\section{The Cole--Cole law from fractional rotational diffusion}

A polar molecule that turns by small jumps, with waits between jumps so broadly distributed that their mean is infinite, loses its orientation according to a Mittag-Leffler function. The transform of this decay is the Cole--Cole susceptibility. The derivation runs from the single jump to the spectrum.

\subsection{Premises and conventions}

The exponent $a$ satisfies $0<a<1$. Laplace transforms are written $\tilde g(s)=\int_0^\infty g(t)e^{-st}\,dt$ with $s>0$. Harmonic fields vary as $e^{+i\omega t}$ with $\omega>0$, the susceptibility is split as $\chi=\chi'-i\chi''$, and fractional powers take their principal values. The symbol $\chi$ denotes the orientational part of the susceptibility alone.

\begin{enumerate}
\item There are $N$ independent dipoles per unit volume, each of fixed moment $\mu$ along a unit vector $\mathbf u$. The field acting on a dipole equals the macroscopic field.
\item A weak field $E_0$ along the unit vector $\mathbf n$ has produced the Boltzmann distribution at temperature $T$. It is switched off at $t=0$.
\item For $t>0$ each dipole rests for a random time, then turns through a fixed angle $\beta$ about a random direction, rests again, and so on. All azimuths of the jump are equally likely. Waits are independent of each other and of the jumps, and the first wait begins at $t=0$.
\item The probability $\Psi(t)$ that a wait exceeds $t$ is a function of $t/\tau_w$ alone, where $\tau_w$ is a time scale. The density $\psi=-d\Psi/dt$ has the tail
\begin{equation}
\psi(t)\simeq\frac{a\,\tau_w^{a}}{\Gamma(1-a)\,t^{1+a}},\qquad t\gg\tau_w .
\label{eq:tail}
\end{equation}
\item The polarisation responds linearly to the field, and its response to a step depends only on the time elapsed since that step.
\end{enumerate}

The fifth premise is independent of the walk. In a stationary renewal process the time remaining until the next jump has the density $\Psi(t)/\langle t_w\rangle$, where $\langle t_w\rangle=\int_0^\infty\Psi\,dt$ is the mean wait. Integrating (\ref{eq:tail}) gives
\begin{equation}
\Psi(t)\simeq\frac{(t/\tau_w)^{-a}}{\Gamma(1-a)},
\label{eq:survival}
\end{equation}
whose integral diverges, so this stationary density does not exist. The walk therefore supplies the response to a step that coincides with the start of the waits. Premise 5 extends this response to other field histories.

\subsection{The initial polarisation}

Let $\theta$ be the angle between $\mathbf u$ and $\mathbf n$. To first order in $\mu E_0/k_BT$ the Boltzmann distribution per unit solid angle is
\begin{equation}
f(\theta,0)=\frac{1}{4\pi}\left(1+\frac{\mu E_0}{k_BT}\cos\theta\right).
\end{equation}
The average of $\cos^2\theta$ over the sphere is $1/3$, so $\langle\cos\theta\rangle_0=\mu E_0/(3k_BT)$. The polarisation $P=N\mu\langle\cos\theta\rangle$ at $t=0$ is $\varepsilon_0\chi_0E_0$ with
\begin{equation}
\chi_0=\frac{N\mu^2}{3\varepsilon_0k_BT}.
\label{eq:chi0}
\end{equation}
It remains to find how $\langle\cos\theta\rangle$ decays.

\subsection{One jump and many jumps}

Expand the axially symmetric distribution in Legendre polynomials,
\begin{equation}
f(\theta,t)=\sum_l\frac{2l+1}{4\pi}A_l(t)P_l(\cos\theta),\qquad A_l(t)=\langle P_l(\cos\theta)\rangle .
\end{equation}
The initial distribution contains $l=0$ and $l=1$; keeping $l$ general identifies the differential operator later.

A jump moves $\mathbf u$ to a random point of the circle at angular distance $\beta$. With $\varphi$ the azimuth on that circle, the new polar angle obeys $\cos\theta'=\cos\theta\cos\beta+\sin\theta\sin\beta\cos\varphi$. By the addition theorem for Legendre polynomials, the terms that depend on $\varphi$ average to zero, which leaves
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}P_l(\cos\theta')\,d\varphi=\lambda_lP_l(\cos\theta),\qquad \lambda_l=P_l(\cos\beta).
\label{eq:ring}
\end{equation}
Each jump thus multiplies $A_l$ by $\lambda_l$.

Write $A_l(t)=A_l(0)g_l(t)$. Either no jump has occurred by time $t$, with probability $\Psi(t)$, or the first jump occurred at some $t'<t$. In the second case the mode was multiplied by $\lambda_l$ and a fresh wait began at $t'$. Hence
\begin{equation}
g_l(t)=\Psi(t)+\lambda_l\int_0^t\psi(t')\,g_l(t-t')\,dt'.
\label{eq:renewal}
\end{equation}
The convolution becomes a product under the Laplace transform, and $\psi=-d\Psi/dt$ with $\Psi(0)=1$ gives $\tilde\Psi=(1-\tilde\psi)/s$. Therefore
\begin{equation}
\tilde g_l(s)=\frac{1-\tilde\psi(s)}{s\,[1-\lambda_l\tilde\psi(s)]}.
\label{eq:mw}
\end{equation}

\subsection{The transform of the waiting law}

The diffusion limit needs $\tilde\psi$ for small $s\tau_w$. Substituting $t=x/s$ in $1-\tilde\psi=s\tilde\Psi$ gives
\begin{equation}
\frac{1-\tilde\psi(s)}{(s\tau_w)^a}=\int_0^\infty\frac{\Psi(x/s)}{(s\tau_w)^a}\,e^{-x}\,dx .
\end{equation}
By (\ref{eq:survival}) the integrand tends to $x^{-a}e^{-x}/\Gamma(1-a)$ as $s\tau_w\to0$. Since $\Psi\le1$ and $\Psi$ has the tail (\ref{eq:survival}), there is a constant $C$ with $\Psi(t)\le C(t/\tau_w)^{-a}$ for all $t>0$. The integrand is thus bounded by the integrable function $Cx^{-a}e^{-x}$, and dominated convergence permits the limit under the integral. The integral of $x^{-a}e^{-x}$ is $\Gamma(1-a)$, so
\begin{equation}
1-\tilde\psi(s)\simeq(s\tau_w)^a,\qquad s\tau_w\to0 .
\label{eq:smalls}
\end{equation}

\subsection{The diffusion limit}

Let the jumps become small and frequent together, $\beta\to0$ and $\tau_w\to0$, with
\begin{equation}
K=\frac{\beta^2}{4\tau_w^a}
\label{eq:K}
\end{equation}
held fixed. The constant $K$ has the unit of time to the power $-a$. From $P_l(1)=1$, $P_l'(1)=l(l+1)/2$ and $1-\cos\beta\simeq\beta^2/2$ follows
\begin{equation}
1-\lambda_l\simeq\frac{l(l+1)}{4}\,\beta^2 .
\end{equation}
By (\ref{eq:K}) the right side equals $l(l+1)K\tau_w^a$, and (\ref{eq:smalls}) gives $1-\tilde\psi\simeq\tau_w^as^a$. The bracket in (\ref{eq:mw}) is
\begin{equation}
1-\lambda_l\tilde\psi=(1-\lambda_l)+\lambda_l(1-\tilde\psi)\simeq\tau_w^a\left[l(l+1)K+s^a\right],
\end{equation}
because $\lambda_l\to1$. The factor $\tau_w^a$ cancels from numerator and denominator:
\begin{equation}
\tilde g_l(s)=\frac{s^{a-1}}{s^a+l(l+1)K}.
\label{eq:mode}
\end{equation}

The functions converge along with their transforms. For small $\beta$ one has $0<\lambda_l\le1$, and $g_l(t)$ is the mean of $\lambda_l^{n(t)}$, where the number of jumps $n(t)$ never decreases. Each $g_l$ is therefore a non-increasing function between 0 and 1. For such functions the continuity theorem for Laplace transforms turns convergence for every $s>0$ into convergence at every $t$ where the limit is continuous.

\subsection{The fractional equation}

Multiply (\ref{eq:mode}) by its denominator and by $s^{1-a}$, then rearrange:
\begin{equation}
s\tilde g_l(s)-1=-l(l+1)K\,s^{1-a}\tilde g_l(s).
\label{eq:lapfrac}
\end{equation}
Since $g_l(0)=1$, the left side is the transform of $dg_l/dt$. For the right side define the Riemann--Liouville derivative
\begin{equation}
{}_0D_t^{1-a}g(t)=\frac{1}{\Gamma(a)}\frac{d}{dt}\int_0^t\frac{g(t')}{(t-t')^{1-a}}\,dt'.
\end{equation}
The function $t^{a-1}/\Gamma(a)$ has the transform $s^{-a}$, so the convolution with its prefactor has the transform $s^{-a}\tilde g$. For bounded $g$ the convolution vanishes at $t=0$, and the outer derivative contributes a factor $s$. The transform of ${}_0D_t^{1-a}g$ is thus $s^{1-a}\tilde g$.

The angular part $\Delta_{\mathbf u}$ of the Laplacian obeys $\Delta_{\mathbf u}P_l=-l(l+1)P_l$. Summing the modes gives
\begin{equation}
\frac{\partial f}{\partial t}=K\,{}_0D_t^{1-a}\,\Delta_{\mathbf u}f .
\label{eq:ffpe}
\end{equation}
This is the fractional Smoluchowski equation on the sphere without a potential, as befits a field that is off for $t>0$.

\subsection{The dipole mode}

The polarisation is carried by $l=1$. Write $\Phi=g_1$ and define the relaxation time $\tau$ by $K=\tau^{-a}/2$. With (\ref{eq:K}),
\begin{equation}
\tau=\tau_w\left(\frac{2}{\beta^2}\right)^{1/a},\qquad
\tilde\Phi(s)=\frac{s^{a-1}}{s^a+\tau^{-a}} .
\label{eq:tau}
\end{equation}
For $s\tau>1$ the transform is a geometric series,
\begin{equation}
\tilde\Phi(s)=\sum_{n=0}^\infty(-1)^n\frac{\tau^{-na}}{s^{1+na}} .
\end{equation}
The function $t^{na}/\Gamma(1+na)$ has the transform $s^{-1-na}$. The series of absolute values converges for $s\tau>1$, so sum and integral may be exchanged. Uniqueness of the Laplace transform then gives
\begin{equation}
\Phi(t)=\sum_{n=0}^\infty\frac{(-1)^n(t/\tau)^{na}}{\Gamma(1+na)}=E_a\!\left(-(t/\tau)^a\right),
\label{eq:ml}
\end{equation}
which defines the Mittag-Leffler function $E_a$.

\subsection{Decay as a sum of exponentials}

A second form of $\Phi$ yields its tail and justifies the passage to real frequencies. Put $z=s\tau$ and $F(z)=\tilde\Phi/\tau=z^{a-1}/(1+z^a)$, with a cut along the negative real axis. A pole would need $z^a=-1$, hence $|\arg z|=\pi/a>\pi$; there is none in the cut plane.

Apply Cauchy's formula on a large circle joined to a small circle round the origin by the two edges of the cut. On the large circle $F$ decays as $1/|z|$, and on the small circle $|zF|$ vanishes as $|z|^a$, so neither circle contributes in the limit. The edges leave
\begin{equation}
F(z)=\int_0^\infty\frac{\rho(x)}{x+z}\,dx,\qquad
\rho(x)=-\frac{1}{\pi}\,\mathrm{Im}\,F(xe^{i\pi}).
\end{equation}
On the upper edge
\begin{equation}
F(xe^{i\pi})=-\frac{x^{a-1}e^{i\pi a}}{1+x^ae^{i\pi a}}
=-\frac{x^{a-1}(e^{i\pi a}+x^a)}{1+2x^a\cos\pi a+x^{2a}},
\end{equation}
and therefore
\begin{equation}
\rho(x)=\frac{\sin\pi a}{\pi}\,\frac{x^{a-1}}{1+2x^a\cos\pi a+x^{2a}}>0 .
\label{eq:rho}
\end{equation}
Since $1/(x+z)$ is the transform of $e^{-xt/\tau}$ in the variable $t/\tau$, uniqueness gives $\Phi(t)=\int_0^\infty\rho(x)e^{-xt/\tau}dx$. With $v=x^a$, so that $x^{a-1}dx=dv/a$,
\begin{equation}
\Phi(t)=\frac{\sin\pi a}{\pi a}\int_0^\infty\frac{e^{-v^{1/a}t/\tau}}{1+2v\cos\pi a+v^2}\,dv .
\label{eq:spec}
\end{equation}
The decay is a superposition of exponentials with positive weights.

\subsection{Start and tail}

At short times the first two terms of (\ref{eq:ml}) give
\begin{equation}
\Phi(t)\simeq1-\frac{(t/\tau)^a}{\Gamma(1+a)}\simeq
\exp\!\left[-\frac{(t/\tau)^a}{\Gamma(1+a)}\right],\qquad t\ll\tau .
\label{eq:start}
\end{equation}
The stretched exponential agrees with $\Phi$ through first order in $(t/\tau)^a$. At second order the coefficient is $1/\Gamma(1+2a)$ in $\Phi$ and $1/[2\Gamma(1+a)^2]$ in the stretched exponential.

At long times set $q=(t/\tau)^{-a}$ and $v=qy$ in (\ref{eq:spec}):
\begin{equation}
\Phi(t)=q\,\frac{\sin\pi a}{\pi a}\int_0^\infty\frac{e^{-y^{1/a}}}{1+2qy\cos\pi a+q^2y^2}\,dy .
\label{eq:longform}
\end{equation}
The denominator equals $(qy+\cos\pi a)^2+\sin^2\pi a$ and is at least $\sin^2\pi a$. Dominated convergence allows $q\to0$ under the integral, where $\int_0^\infty e^{-y^{1/a}}dy=a\Gamma(a)$. The reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$ then gives
\begin{equation}
\Phi(t)\simeq\frac{(t/\tau)^{-a}}{\Gamma(1-a)},\qquad t\gg\tau .
\label{eq:long}
\end{equation}
This is the form (\ref{eq:survival}) of the waiting law with $\tau_w$ replaced by $\tau$.

\subsection{The susceptibility}

By premise 5 the response to a field history $E(t)$ is
\begin{equation}
P(t)=\varepsilon_0\chi_0\int_0^\infty\left[-\Phi'(t')\right]E(t-t')\,dt'.
\label{eq:super}
\end{equation}
For a field $E_0$ switched off at $t=0$ the integral runs from $t$ to infinity and returns $\varepsilon_0\chi_0E_0\Phi(t)$, as it must. For $E=E_0e^{i\omega t}$ the ratio $P/(\varepsilon_0E)$ is
\begin{equation}
\chi(\omega)=\chi_0\int_0^\infty\left[-\Phi'(t)\right]e^{-i\omega t}\,dt .
\label{eq:chidef}
\end{equation}
Equation (\ref{eq:spec}) shows that $-\Phi'$ is positive, and its integral is $\Phi(0)-\Phi(\infty)=1$. The integral in (\ref{eq:chidef}) therefore converges absolutely and is the limit, as $s\to i\omega$ from the right half-plane, of
\begin{equation}
\int_0^\infty\left[-\Phi'(t)\right]e^{-st}\,dt=1-s\tilde\Phi(s)=\frac{1}{1+(s\tau)^a} .
\end{equation}
The first equality is an integration by parts; the second uses (\ref{eq:tau}). The result is the Cole--Cole law
\begin{equation}
\boxed{\;\chi(\omega)=\frac{\chi_0}{1+(i\omega\tau)^a}\;},\qquad i^a=e^{i\pi a/2}.
\label{eq:cc}
\end{equation}

Let $y=(\omega\tau)^a$ and $\phi=\pi a/2$. Multiplying numerator and denominator by the complex conjugate of the denominator gives
\begin{equation}
\frac{\chi'}{\chi_0}=\frac{1+y\cos\phi}{1+2y\cos\phi+y^2},\qquad
\frac{\chi''}{\chi_0}=\frac{y\sin\phi}{1+2y\cos\phi+y^2}.
\label{eq:parts}
\end{equation}
Eliminating $y$ yields the arc. From (\ref{eq:parts}), both $(\chi'^2+\chi''^2)/\chi_0^2$ and $(\chi'-\chi''\cot\phi)/\chi_0$ equal $1/(1+2y\cos\phi+y^2)$. Equating them and completing the squares gives
\begin{equation}
\left(\frac{\chi'}{\chi_0}-\frac12\right)^2+\left(\frac{\chi''}{\chi_0}+\frac{\cot\phi}{2}\right)^2=\frac{1}{4\sin^2\phi},
\end{equation}
a circle whose centre lies below the $\chi'$ axis.

Dividing the loss by $y$ above and below gives
\begin{equation}
\frac{\chi''}{\chi_0}=\frac{\sin\phi}{2[\cosh(a\ln\omega\tau)+\cos\phi]} .
\label{eq:cosh}
\end{equation}
The loss is symmetric in $\ln\omega$ about $\omega\tau=1$, where it has the maximum $\frac12\tan(\pi a/4)$. It falls to half this value when $\cosh(a\ln\omega\tau)=2+\cos\phi$. The full width at half maximum, in decades of frequency, is
\begin{equation}
W=\frac{2\,\mathrm{arcosh}(2+\cos\phi)}{a\ln10}.
\label{eq:width}
\end{equation}

\subsection{A waiting law that needs no limit}

The choice $\Psi(t)=E_a(-(t/\tau_w)^a)$ satisfies premise 4: by (\ref{eq:spec}) it decreases from 1 to 0, and by (\ref{eq:long}) it has the required tail. Its transform gives $\tilde\psi=1/[1+(s\tau_w)^a]$. Inserting this in (\ref{eq:mw}) with $\lambda_1=\cos\beta$ yields
\begin{equation}
\tilde g_1(s)=\frac1s\,\frac{(s\tau_w)^a}{1-\cos\beta+(s\tau_w)^a},\qquad
\tau_\beta=\frac{\tau_w}{(1-\cos\beta)^{1/a}} .
\label{eq:finite}
\end{equation}
This is again the transform in (\ref{eq:tau}), with $\tau_\beta$ in place of $\tau$. For this waiting law the Cole--Cole form holds at finite jump angle, $0<\beta\le\pi$, and the size of the jump enters through the relaxation time.

\subsection{Illustration: a model glycerol--water mixture}

Consider a model liquid of the glycerol--water kind in which all dipoles follow one and the same walk. The assumed parameters are the exponent $a=$ 0.8, a jump angle of 0.2 rad and a waiting scale $\tau_w$ of 1 ps. Equation (\ref{eq:tau}) gives
\begin{equation}
\tau=\tau_w\left(\frac{2}{\beta^2}\right)^{1/a}=\text{133 ps}.
\end{equation}
The loss peak lies at the frequency $1/(2\pi\tau)$, which is 1.20 GHz. If the waits follow the Mittag-Leffler law, equation (\ref{eq:finite}) gives a relaxation time longer by 0.42 per cent, which is the error of the diffusion limit for this jump angle.

The peak value of $\chi''/\chi_0$ is 0.363, below the value $1/2$ of a Debye process ($a=1$). The full width from (\ref{eq:width}) is 1.61 decades, against 1.14 decades for $a=1$. At a frequency of 0.1 GHz, equation (\ref{eq:parts}) gives $\chi''/\chi_0=$ 0.118. A Debye process with the same $\tau$ would give 0.0830, so the broader spectrum has the larger loss at this frequency although its peak is lower.

Frequency $\omega/2\pi$ is varied in the plot of the loss $\chi''/\chi_0$, with $a=$ 0.8 and $\tau=$ 133 ps held fixed for the model liquid and the same $\tau$ for the Debye process. Both curves peak at $\omega\tau=1$. The Cole--Cole curve lies below the Debye curve around the peak and above it in both wings.

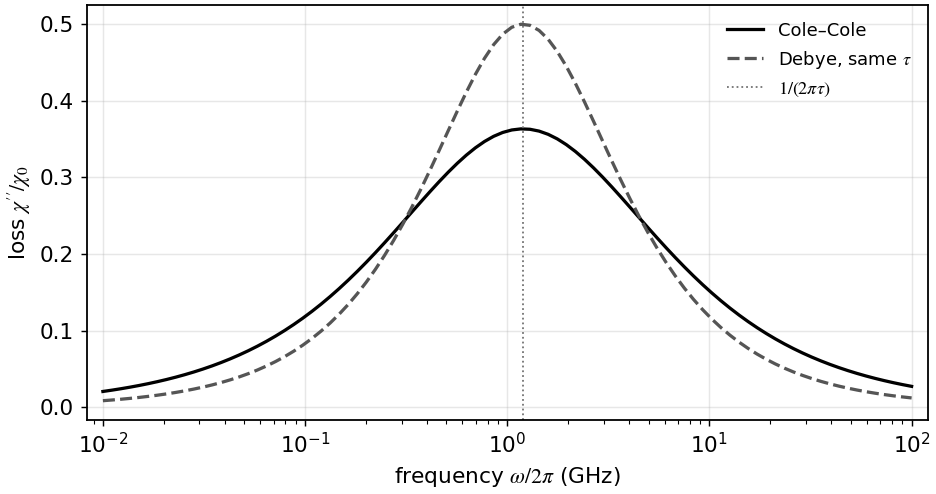

The decay after the field is switched off follows from (\ref{eq:spec}) and (\ref{eq:longform}):

\begin{center}
\begin{tabular}{lll}
$t/\tau$ & $\Phi(t)$ & limiting form\\
\hline
0.01 & 0.9735 & 0.9734, from (\ref{eq:start})\\
1 & 0.3869 & \\
100 & 0.00565 & 0.00547, from (\ref{eq:long})
\end{tabular}
\end{center}

The same exponent $a$ thus sets the initial stretched decay, the power-law tail and the width of the loss peak in this model liquid.